# Crossover from {311} defects to Frank loops under tension

**Result.** Let a long {311} defect cost $e_3$ per interstitial, and let a Frank loop of $n$ interstitials cost $e_F+c(n)\,n^{-1/2}$ per interstitial, with $c(n)=A\,L(n)$, $L(n)=\tfrac12\ln(n/n_0)$ and positive constants $A$ and $n_0$. Put $\Delta=e_3-e_F$ and $\delta=\Delta\sqrt{n_0}/A$. For $0<\delta<\exp(-1)$, and among sizes with $L>1$, the loop is the more stable defect above

$$n_c=\left[\frac{c(n_c)}{\Delta}\right]^2=\left(\frac{A L_c}{\Delta}\right)^2,\qquad L_c-\ln L_c=-\ln\delta,\quad L_c>1. \tag{1}$$

Freezing $c$ at another size $n_r$, as in the wrong attempt below, multiplies the answer by $[L(n_r)/L_c]^2$.

## Model

Stability means lower formation energy, including the work of the load, at equal $n$. The ends of the {311} defect are ignored, and $e_3$ is taken as independent of size and stress.

The loop is a circle of radius $r$ on a {111} plane of a diamond lattice with cell edge $a$. Its Burgers vector has length $b=a/\sqrt3$, and the atomic volume is $\Omega=a^3/8$. From $n\Omega=\pi r^2b$ follows $r=r_1\sqrt n$ with $r_1=\sqrt{\Omega/(\pi b)}$.

The medium is elastically isotropic, with shear modulus $\mu$ and Poisson ratio $\nu$. The rim is an edge dislocation of line energy $\mu b^2\ln(r/\rho)/[4\pi(1-\nu)]$, where the length $\rho$ absorbs the core energy and the constant of the ring geometry. The stacking fault costs $\gamma$ per area. A uniaxial stress $\sigma$ along the loop normal, positive in tension, does the work $\sigma b\pi r^2$ when the disc is inserted. Hence

$$E=\frac{\mu b^2r}{2(1-\nu)}\ln\frac r\rho+\pi r^2(\gamma-\sigma b). \tag{2}$$

Division by $n$ gives

$$e_L(n)=e_F+\frac{A\,L(n)}{\sqrt n}, \tag{3}$$

$$e_F=\frac{\gamma\Omega}{b}-\sigma\Omega,\qquad A=\frac{\mu b^2r_1}{2(1-\nu)},\qquad n_0=\left(\frac{\rho}{r_1}\right)^2.$$

For Si the compiled stiffnesses (Oses 2018) are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. The Voigt averages $\mu=(C_{11}-C_{12}+3C_{44})/5$ and $\kappa=(C_{11}+2C_{12})/3$ give $\mu$ = 68.0 GPa and $\nu=(3\kappa-2\mu)/(6\kappa+2\mu)$ = 0.218.

The assumed parameters are $a$ = 0.54 nm, $\gamma$ = 0.06 J/m², $\rho$ = 0.1 nm and $e_3$ = 0.5 eV, so the sizes below are the model's. They give $A$ = 3.74 eV and $n_0$ = 0.498. At a tension of 1 GPa, $e_F$ = −0.0992 eV and $\Delta$ = 0.599 eV.

## Wrong attempt

1. Evaluate $c$ for a large loop, $n_r$ = 10⁶, of radius 142 nm: $c_r=A\,L(n_r)$ = 27.1 eV.
2. Since a logarithm varies slowly, write $e_L(n)=e_F+c_r\,n^{-1/2}$ at every size.
3. Set this equal to $e_3$ and obtain the **wrong** crossover $n_w=(c_r/\Delta)^2$ = 2050.

## Symptom

At a crossover the two energies must agree. Inserting $n_w$ into (3), with $c_r\,n_w^{-1/2}=\Delta$, gives instead

$$e_L(n_w)-e_3=\Delta\left[\frac{L(n_w)}{L(n_r)}-1\right],$$

which is −0.256 eV. The loop is already the more stable defect at the supposed crossover.

The answer also depends on an arbitrary choice. The same three steps with $n_r$ = 100 give 274 in place of 2050, although neither defect has changed.

## Faulty line

Step 2 is at fault. By its definition, $c$ changes by $\tfrac12A\ln10$ = 4.31 eV per decade of $n$. Between the reference loop and the crossover found below lie 3.3 decades, over which $c$ falls from 27.1 eV to 12.7 eV. Step 3 then squares the ratio of these two values.

## Mended derivation

Keep the logarithm and use $L$ as the variable, so that $n=n_0\exp(2L)$. Equation (3) becomes

$$e_L-e_3=\frac{A}{\sqrt{n_0}}\left[L\exp(-L)-\delta\right]. \tag{4}$$

The derivative of $L\exp(-L)$ is $(1-L)\exp(-L)$. For $L>1$ this function therefore falls monotonically from $\exp(-1)$ towards zero. If $0<\delta<\exp(-1)$, the bracket in (4) has one zero $L_c$ in that range and is negative beyond it.

The logarithm of $L_c\exp(-L_c)=\delta$ is the condition on $L_c$ in (1). Setting (3) equal to $e_3$ gives $A L_c\,n_c^{-1/2}=\Delta$, which completes the proof of (1).

At 1 GPa, $\delta$ = 0.113 and $L_c$ = 3.41. The crossover is **$n_c$ = 452**, at a loop radius of 3.01 nm.

The stress dependence follows from $d\ln\Delta=(1/L_c-1)\,dL_c$, $d\ln n_c=2\,dL_c$ and $d\Delta/d\sigma=\Omega$:

$$\frac{d\ln n_c}{d\sigma}=-\frac{2\Omega}{\Delta}\,\frac{L_c}{L_c-1}. \tag{5}$$

Tension thus moves the crossover to smaller sizes.

## Size of the error

Dividing step 3 by (1) gives the factor stated at the start,

$$\frac{n_w}{n_c}=\left[\frac{L(n_r)}{L_c}\right]^2. \tag{6}$$

For $n_r$ = 10⁶ the values are:

| $\sigma$ (GPa) | $\Delta$ (eV) | $n_w$ (wrong) | $n_c$ | $n_w/n_c$ |
|---|---|---|---|---|
| 0 | 0.476 | 3250 | 855 | 3.80 |
| 1 | 0.599 | 2050 | 452 | 4.54 |
| 2 | 0.722 | 1410 | 264 | 5.35 |

For every size between $n_c$ and $n_w$ the attempt favours the {311} defect although the loop has the lower energy. The factor grows with tension because $L_c$ falls while $L(n_r)$ stays fixed.

The formation energy per interstitial is plotted against $n$ at $\sigma$ = 1 GPa, for the loop of (3) and for the loop with $c$ frozen at $n_r$ = 10⁶. The two curves meet at $n_r$, but at every smaller size the frozen one lies too high. It therefore falls to the level $e_3$ of the {311} defect only at $n_w$ = 2050, whereas the full curve crosses that level already at $n_c$ = 452.

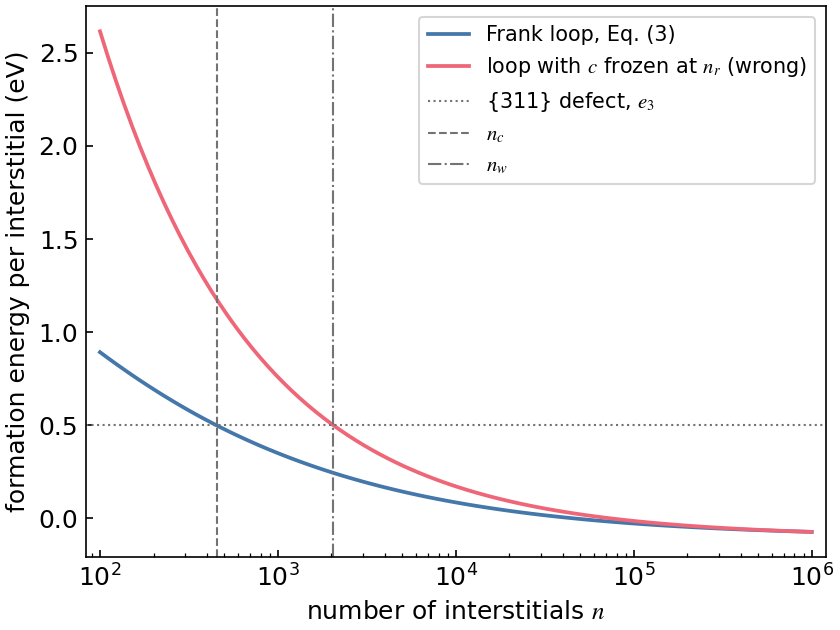

A frozen $c$ also drops the factor $L_c/(L_c-1)$ from (5). At 1 GPa it gives a slope of −0.410 GPa⁻¹ instead of −0.580 GPa⁻¹. Even if $c$ is frozen at the stress-free crossover, (6) shows that $n_c$ at this tension is overestimated by 20 percent.